\section{Generalized Ward identity and the gauge-invariant kernel}

\subsection{Model and conventions}

A CuO$_2$ plane is modelled by one band on a periodic square lattice of $N$ sites at temperature $T>0$. We set $\hbar$, $k_B$ and the lattice constant to unity and absorb the carrier charge into the prescribed potentials: $\phi_i$ on site $i$, and $A_{i\alpha}$ on the bond from $i$ to $i+\alpha$, with $\alpha=x,y$. The Hamiltonian is
\begin{equation}
H=-t_0\sum_{i\alpha\sigma}\left(e^{iA_{i\alpha}}c^\dagger_{i+\alpha,\sigma}c_{i\sigma}+\mathrm{h.c.}\right)+\sum_i(\phi_i-\mu_c)n_i-2g\sum_{i\alpha}b^\dagger_{i\alpha}b_{i\alpha},
\end{equation}
where $g>0$ and $b_{i\alpha}=\tfrac12(c_{i+\alpha,\downarrow}c_{i\uparrow}+c_{i\downarrow}c_{i+\alpha,\uparrow})$ removes a bond singlet. Bond quantities are Fourier transformed about the bond centre. The dispersion is $\xi_{\mathbf k}=-2t_0(\cos k_x+\cos k_y)-\mu_c$, and the interaction is separable, with form factor
\begin{equation}
\sum_\alpha\cos k_\alpha\cos k'_\alpha=\tfrac12\left(d_{\mathbf k}d_{\mathbf k'}+s_{\mathbf k}s_{\mathbf k'}\right),
\end{equation}
where $d_{\mathbf k}=\cos k_x-\cos k_y$ and $s_{\mathbf k}=\cos k_x+\cos k_y$.

The Nambu spinor is $\Psi_{\mathbf k}=(c_{\mathbf k\uparrow},c^\dagger_{-\mathbf k\downarrow})^{\mathsf T}$, its thermal Green function is $G=-\langle\mathcal T\Psi\Psi^\dagger\rangle$, and $\tau_0,\dots,\tau_3$ are the unit and Pauli matrices. We write $\langle\cdots\rangle_{\mathbf k}=N^{-1}\sum_{\mathbf k}\cdots$ and $\int_k=T\sum_n\langle\cdots\rangle_{\mathbf k}$, with symmetric sums over the fermionic frequencies $\omega_n$.

A perturbation proportional to $e^{i\mathbf q\cdot\mathbf r-izt}$, with imaginary time $t$ and bosonic Matsubara frequency $z=i\Omega_m$, scatters $k_-=(\mathbf k-\mathbf q/2,i\omega_n)$ into $k_+=(\mathbf k+\mathbf q/2,i\omega_n+z)$. Subscripts $\pm$ denote these arguments. Define
\begin{equation}
\mathcal A_\mu=(\phi,-A_x,-A_y),\quad q_\mu=(z,-\hat q_x,-\hat q_y),\quad \gamma^\mu=(\tau_3,v_x\tau_0,v_y\tau_0),
\end{equation}
with $\hat q_\alpha=2\sin(q_\alpha/2)$ and $v_\alpha=2t_0\sin k_\alpha$, so that $\xi_+-\xi_-=\sum_\alpha\hat q_\alpha v_\alpha$. Repeated indices other than $\alpha,\beta$ are summed. Expanding the bond phase gives the linear coupling $\gamma^\mu\mathcal A_\mu$ and the diamagnetic coupling $\sum_\alpha t_0\cos k_\alpha\,\tau_3A_\alpha^2$. Density and current are $J^\mu=\partial H/\partial\mathcal A_\mu$, and the kernel is defined by $\delta\langle J^\mu\rangle=K^{\mu\nu}\mathcal A_\nu$.

\subsection{The Ward identity}

Under $c_{i\sigma}\to e^{i\chi_i}c_{i\sigma}$, the operator $b_{i\alpha}$ acquires the phase $\chi_i+\chi_{i+\alpha}$, which cancels in $b^\dagger_{i\alpha}b_{i\alpha}$. The interaction therefore commutes with every $n_i$, and the hopping current conserves charge by itself. The equations of motion keep their form if also $\phi_i\to\phi_i-\partial_t\chi_i$ and $A_{i\alpha}\to A_{i\alpha}+\chi_{i+\alpha}-\chi_i$. For a plane wave $\chi$ this reads $\delta\mathcal A_\mu=iq_\mu\chi$.

Let $G$ describe a translation-invariant state with a fixed phase of the order parameter, and assume that its linear response at $q\neq0$ is unique. Define the full vertex by $\delta G^{-1}(k_+,k_-)=-\Gamma^\mu\mathcal A_\mu$. The pure gauge $\mathcal A_\mu=iq_\mu\chi$ must produce the transformed function $e^{i\chi\tau_3}G^{-1}e^{-i\chi\tau_3}$. To first order in $\chi$,
\begin{equation}
-i\chi\,q_\mu\Gamma^\mu=i\chi\left(\tau_3G_-^{-1}-G_+^{-1}\tau_3\right),
\end{equation}
which gives the generalized Ward identity
\begin{equation}
q_\mu\Gamma^\mu(k_+,k_-)=G_+^{-1}\tau_3-\tau_3G_-^{-1}.
\label{eq:ward}
\end{equation}

\subsection{Mean field and ladder vertex}

We decouple the interaction in the pairing channel and omit the particle--hole contractions from both self-energy and vertex. The Hermitian operators $O^{\alpha1}=b_\alpha+b^\dagger_\alpha$ and $O^{\alpha2}=i(b_\alpha-b^\dagger_\alpha)$ have the vertices $\gamma^{\alpha j}=\cos k_\alpha\,\tau_j$. Labelling these four channels by $a,b$, the decoupled interaction is $-g\langle O^a\rangle O^a$ at each site. For a uniform real solution,
\begin{equation}
G^{-1}=i\omega_n-\xi_{\mathbf k}\tau_3-\Delta_{\mathbf k}\tau_1,\qquad \Delta_{\mathbf k}=\sum_\alpha\Delta_\alpha\cos k_\alpha,
\end{equation}
and self-consistency requires
\begin{equation}
\Delta_\alpha=-g\int_k\cos k_\alpha\,\mathrm{tr}[\tau_1G].
\label{eq:gap}
\end{equation}
Put $E=(\xi_{\mathbf k}^2+\Delta_{\mathbf k}^2)^{1/2}$ and $h=\tanh(E/2T)$, so that $T\sum_nG=-(\xi_{\mathbf k}\tau_3+\Delta_{\mathbf k}\tau_1)h/2E$. We take the $d$-wave solution $\Delta_x=-\Delta_y=\Delta\neq0$, for which both components of Eq.~\eqref{eq:gap} reduce to
\begin{equation}
\frac1g=\frac12\left\langle d_{\mathbf k}^2\,\frac hE\right\rangle_{\mathbf k}.
\label{eq:dgap}
\end{equation}
Since $\tau_3\tau_1=-\tau_1\tau_3=i\tau_2$, the right side of Eq.~\eqref{eq:ward} becomes
\begin{equation}
G_+^{-1}\tau_3-\tau_3G_-^{-1}=q_\mu\gamma^\mu+i(\Delta_++\Delta_-)\tau_2=q_\mu\gamma^\mu+iw_a\gamma^a,
\label{eq:rhs}
\end{equation}
with $w_{\alpha1}=0$ and $w_{\alpha2}=2\Delta_\alpha\cos(q_\alpha/2)$. The bare vertex $\gamma^\mu$ thus violates the identity by the term $iw_a\gamma^a$.

The perturbation also changes the pair field, so $\Gamma^\mu=\gamma^\mu+\gamma^a\Lambda_a^\mu$. For any two vertex labels $X,Y$ define
\begin{equation}
\Pi^{XY}=\int_k\mathrm{tr}\left[\gamma^XG_+\gamma^YG_-\right].
\end{equation}
Inserting $\delta G=G_+\Gamma^\mu G_-\mathcal A_\mu$ into the pair field $-g\langle O^a\rangle$ gives the ladder equation $\Lambda_a^\mu=-g(\Pi^{a\mu}+\Pi^{ab}\Lambda_b^\mu)$. Wherever the matrix $M^{ab}=\delta^{ab}/g+\Pi^{ab}$ is invertible, which we assume for $q\ne0$,
\begin{equation}
\Gamma^\mu=\gamma^\mu-\gamma^a(M^{-1})_{ab}\Pi^{b\mu}.
\label{eq:vertex}
\end{equation}
Inserting the same $\delta G$ into $\langle J^\mu\rangle$ and adding the diamagnetic term yields
\begin{equation}
K^{\mu\nu}=K_0^{\mu\nu}-\Pi^{\mu a}(M^{-1})_{ab}\Pi^{b\nu},\qquad K_0^{\mu\nu}=D^{\mu\nu}+\Pi^{\mu\nu},
\label{eq:kernel}
\end{equation}
where $D^{\mu\nu}=\mathrm{diag}(0,D,D)$ and
\begin{equation}
D=\int_k2t_0\cos k_\alpha\,\mathrm{tr}[\tau_3G]=-\left\langle2t_0\cos k_\alpha\,\frac{\xi_{\mathbf k}h}{E}\right\rangle_{\mathbf k}.
\label{eq:dia}
\end{equation}

\subsection{Gauge invariance of the kernel}

Multiply Eq.~\eqref{eq:rhs} by $\gamma^XG_+$ on the left and $G_-$ on the right, take the trace and sum over $k$:
\begin{equation}
\Pi^{X\nu}q_\nu+i\Pi^{Xb}w_b=\int_k\mathrm{tr}\left[\gamma^X(\tau_3G_--G_+\tau_3)\right]\equiv R^X.
\end{equation}
In each term we shift the summation variable to the argument of $G$. The momentum shift is allowed by periodicity, and the frequency shift because $G$ vanishes at large frequency. There are four cases. For the density, $R^0=\int_k\mathrm{tr}[G_--G_+]=0$. For the current,
\begin{equation}
R^\alpha=\int_k\left[v_\alpha(\mathbf k+\mathbf q/2)-v_\alpha(\mathbf k-\mathbf q/2)\right]\mathrm{tr}[\tau_3G]=D\hat q_\alpha.
\end{equation}
For the $\tau_1$ channels, $R^{\alpha1}=0$ because $\mathrm{tr}[\tau_2G]=0$. For the $\tau_2$ channels, the gap equation \eqref{eq:gap} gives
\begin{equation}
R^{\alpha2}=i\int_k\cos k_\alpha\,\mathrm{tr}[\tau_1(G_-+G_+)]=-\frac{2i\Delta_\alpha}{g}\cos\frac{q_\alpha}{2}=-\frac{i}{g}w_{\alpha2}.
\end{equation}
Together these results state that
\begin{equation}
K_0^{\mu\nu}q_\nu=-i\Pi^{\mu b}w_b,\qquad \Pi^{a\nu}q_\nu=-iM^{ab}w_b.
\label{eq:pair}
\end{equation}
The second relation turns Eq.~\eqref{eq:vertex} into $q_\mu\Gamma^\mu=q_\mu\gamma^\mu+iw_a\gamma^a$. The ladder vertex therefore satisfies Eq.~\eqref{eq:ward}. Both relations together give
\begin{equation}
K^{\mu\nu}q_\nu=-i\Pi^{\mu b}w_b+i\Pi^{\mu a}w_a=0.
\end{equation}
Because $G$ is a symmetric matrix, transposition inside the trace gives $\Pi^{XY}=\epsilon_X\epsilon_Y\Pi^{YX}$, with $\epsilon=-1$ for the $\tau_2$ vertices and $+1$ for the others. These signs cancel in Eq.~\eqref{eq:kernel}, so $K^{\mu\nu}=K^{\nu\mu}$ and
\begin{equation}
q_\mu K^{\mu\nu}=0,\qquad K^{\mu\nu}q_\nu=0.
\label{eq:main}
\end{equation}
The induced current obeys the continuity equation, and a pure gauge induces neither charge nor current.

\subsection{The phase-mode pole}

As $q_\mu\to0$, Eq.~\eqref{eq:rhs} tends to $2i\Delta_{\mathbf k}\tau_2$. Wherever $\Delta_{\mathbf k}\neq0$, the vertex therefore cannot remain bounded. On the frequency axis and on a momentum axis the identity fixes it:
\begin{equation}
\Gamma^0\big|_{\mathbf q=0}=\tau_3+\frac{2i\Delta_{\mathbf k}}{z}\tau_2,\qquad
\Gamma^x\big|_{z=q_y=0}=v_x\tau_0-\frac{i(\Delta_++\Delta_-)}{\hat q_x}\tau_2.
\end{equation}
To locate the singularity, write $G=\sum_{\lambda=\pm1}P^\lambda/(i\omega_n-\lambda E)$, with projectors $P^\lambda=\tfrac12[\tau_0+\lambda(\xi_{\mathbf k}\tau_3+\Delta_{\mathbf k}\tau_1)/E]$. With $f$ the Fermi function, the frequency sum gives
\begin{equation}
\Pi^{XY}=\left\langle\sum_{\lambda\lambda'}\mathrm{tr}\left[\gamma^XP_+^\lambda\gamma^YP_-^{\lambda'}\right]\frac{f(\lambda'E_-)-f(\lambda E_+)}{z+\lambda'E_--\lambda E_+}\right\rangle_{\mathbf k}.
\label{eq:bubble}
\end{equation}
At $z=0$ the fraction is at most $1/4T$ in magnitude, so the static pole comes from $M^{-1}$. Indeed, Eq.~\eqref{eq:pair} gives $Mw=0$ at $q=0$. This null vector is the phase of the order parameter, since a uniform rotation by $\chi$ changes $\Delta_{\mathbf k}\tau_1$ by $-2\chi\Delta_{\mathbf k}\tau_2=-\chi w_a\gamma^a$. At finite $q$, Eq.~\eqref{eq:pair} and $\Pi^{a\nu}w_a=-\Pi^{\nu a}w_a$ give
\begin{equation}
w_aM^{ab}w_b=q_\mu K_0^{\mu\nu}q_\nu.
\label{eq:stiff}
\end{equation}
The stiffness of the phase mode is thus set by the longitudinal part of the bare kernel.

\subsection{The transverse kernel}

For $\mathbf q$ along $x$, the reflection $k_y\to-k_y$ reverses $\gamma^y$ and leaves $G_\pm$ and the other vertices unchanged. Hence $\Pi^{ya}=\Pi^{ay}=0$, and for all $z$ and $q_x$
\begin{equation}
K^{yy}=K_0^{yy}.
\label{eq:trans}
\end{equation}

For a general direction, set $z=0$. The fraction in Eq.~\eqref{eq:bubble} is then even under reversal of both $\lambda$ and $\lambda'$. Since $\tau_2P^\lambda\tau_2=P^{-\lambda}$, traces linking $\tau_0$ or $\tau_2$ to $\tau_1$ or $\tau_3$ are odd and drop out. The current therefore couples to the $2\times2$ block $\mathsf M$ of $M$ formed by the $\tau_2$ channels. Introduce the coherence factors and weights
\begin{equation}
C=\frac{\xi_+\xi_-+\Delta_+\Delta_-}{E_+E_-},\quad S=\frac{\xi_+\Delta_--\Delta_+\xi_-}{E_+E_-},\quad F_{1,2}=-\frac{h_+\mp h_-}{2(E_+\mp E_-)},
\end{equation}
where the upper signs belong to $F_1$. The traces for the pairs $(\tau_0,\tau_0)$, $(\tau_2,\tau_2)$ and $(\tau_2,\tau_0)$ are $\tfrac12(1+\lambda\lambda'C)$, $\tfrac12(1-\lambda\lambda'C)$ and $\tfrac i2\lambda\lambda'S$. Writing $\Pi^{\alpha2,\beta}=ip^\beta_\alpha$, we obtain
\begin{equation}
\begin{aligned}
K_0^{\alpha\beta}&=D\delta_{\alpha\beta}+\left\langle v_\alpha v_\beta\left[(1+C)F_1+(1-C)F_2\right]\right\rangle_{\mathbf k},\\
\mathsf M_{\alpha\beta}&=\delta_{\alpha\beta}/g+\left\langle\cos k_\alpha\cos k_\beta\left[(1-C)F_1+(1+C)F_2\right]\right\rangle_{\mathbf k},\\
p^\beta_\alpha&=\left\langle\cos k_\alpha\,v_\beta\,S\,(F_1-F_2)\right\rangle_{\mathbf k},\\
K^{\alpha\beta}&=K_0^{\alpha\beta}-(p^\alpha)^{\mathsf T}\mathsf M^{-1}p^\beta.
\end{aligned}
\label{eq:static}
\end{equation}
For $N\to\infty$ and $T>0$ the bubbles are smooth in $\mathbf q$, with $K_0$ and $\mathsf M$ even and $p$ odd. As $C\to1$ and $F_1\to f'(E)$, we find $K_0^{\alpha\beta}=D_s\delta_{\alpha\beta}+O(q^2)$, where
\begin{equation}
D_s=D+2\left\langle v_y^2f'(E)\right\rangle_{\mathbf k}.
\label{eq:ds}
\end{equation}

Now use the basis of the $d$ and $s$ form factors, and assume $D_s\neq0$ and $\mathsf M_{ss}\neq0$ at $\mathbf q=0$. The $s$ component of $w$ is $O(q^2)$. The null vector then implies $\mathsf M_{ds}=O(q^2)$, and Eq.~\eqref{eq:stiff} gives $\mathsf M_{dd}\propto D_sq^2+O(q^4)$. Thus the $dd$ element of $\mathsf M^{-1}$ is of order $q^{-2}$, and the others are bounded. The first of Eqs.~\eqref{eq:pair} gives $p_d^\beta\propto D_sq_\beta+O(q^3)$. Projected perpendicular to $\mathbf q$, $p_d$ is therefore $O(q^3)$ and $p_s$ is $O(q)$, so the transverse ladder correction is $O(q^2)$. With Eq.~\eqref{eq:main},
\begin{equation}
K^{\alpha\beta}(\mathbf q\to0,z=0)=D_s\left(\delta_{\alpha\beta}-\frac{q_\alpha q_\beta}{|\mathbf q|^2}\right).
\end{equation}
The ladder removes the longitudinal response and leaves the Meissner stiffness $D_s$ at its bare-vertex value.

\subsection{Numerical illustration}

Take the assumed model parameters $t_0=150$~meV, $\mu_c=-60$~meV and $\Delta=15$~meV, at $T=100$~K on an $L\times L$ lattice with $L=32$. Equation~\eqref{eq:dgap} fixes $g=149$~meV. On this lattice, Eqs.~\eqref{eq:dia} and \eqref{eq:ds} give $D=119$~meV and $D_s=21.0$~meV.

For $z=0$ and $\mathbf q=(2\pi/L,0)$, Eqs.~\eqref{eq:trans} and \eqref{eq:static} give the transverse kernel $K^{yy}=K_0^{yy}=37.0$~meV. A static longitudinal potential is a pure gauge, yet the bare kernel responds to it. The ladder term cancels this response:
\begin{equation}
K_0^{xx}=34.81~\mathrm{meV},\qquad (p^x)^{\mathsf T}\mathsf M^{-1}p^x=34.81~\mathrm{meV},\qquad K^{xx}=0.
\end{equation}
Restricting the ladder to the $d$ channel replaces the ladder term by $(p^x_x-p^x_y)^2/(\mathsf M_{xx}-2\mathsf M_{xy}+\mathsf M_{yy})$ and leaves $K^{xx}=0.0014$~meV. This remainder arises because $w$ has an $s$ component proportional to $\cos(q_x/2)-\cos(q_y/2)$. At this wave vector, gauge invariance of the model requires both separable channels in the vertex, although its equilibrium gap is purely $d$-wave.

The need for the $s$ channel follows from splitting $w_{\alpha2}=2\Delta_\alpha\cos(q_\alpha/2)$ into $w_{d,s}\propto\cos(q_x/2)\pm\cos(q_y/2)$, whose ratio $|w_s/w_d|$ is independent of $\Delta$ and $T$ and is plotted against $q_x$ for three directions of $\mathbf q$. It grows as $q^2$ at long wavelengths and decreases as $\mathbf q$ turns towards the diagonal, where it vanishes. Along the $x$ axis it is only 0.0024 at the marked wave vector $q_x=2\pi/L$ used above, but reaches unity at the zone boundary.

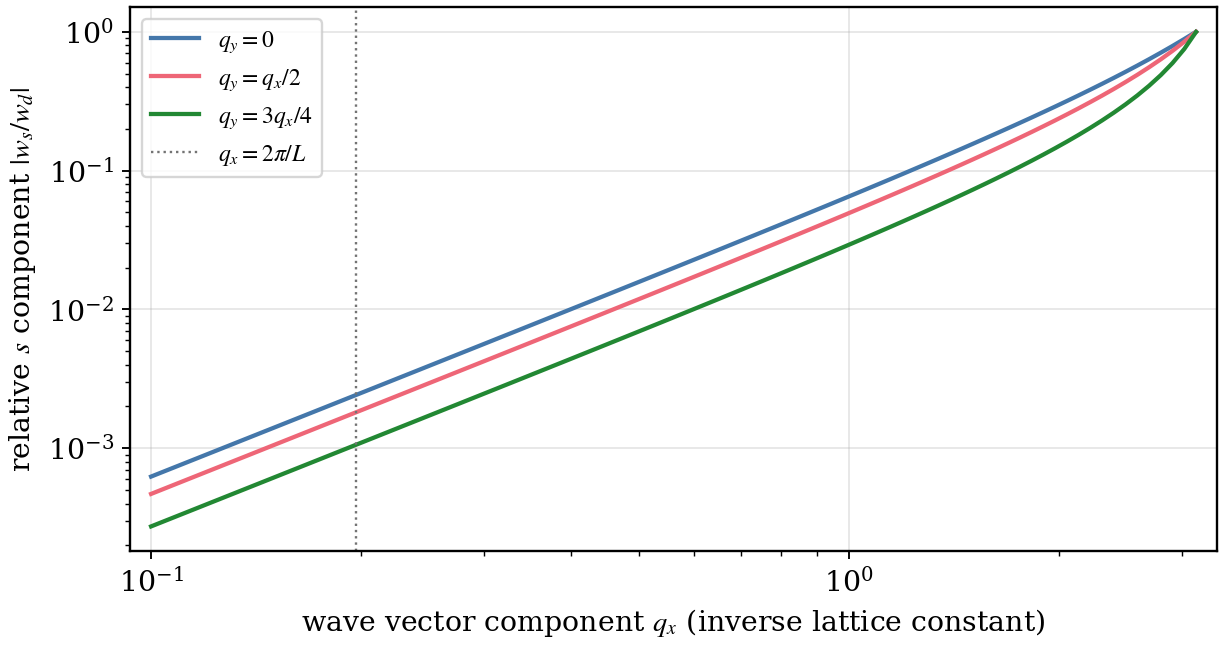

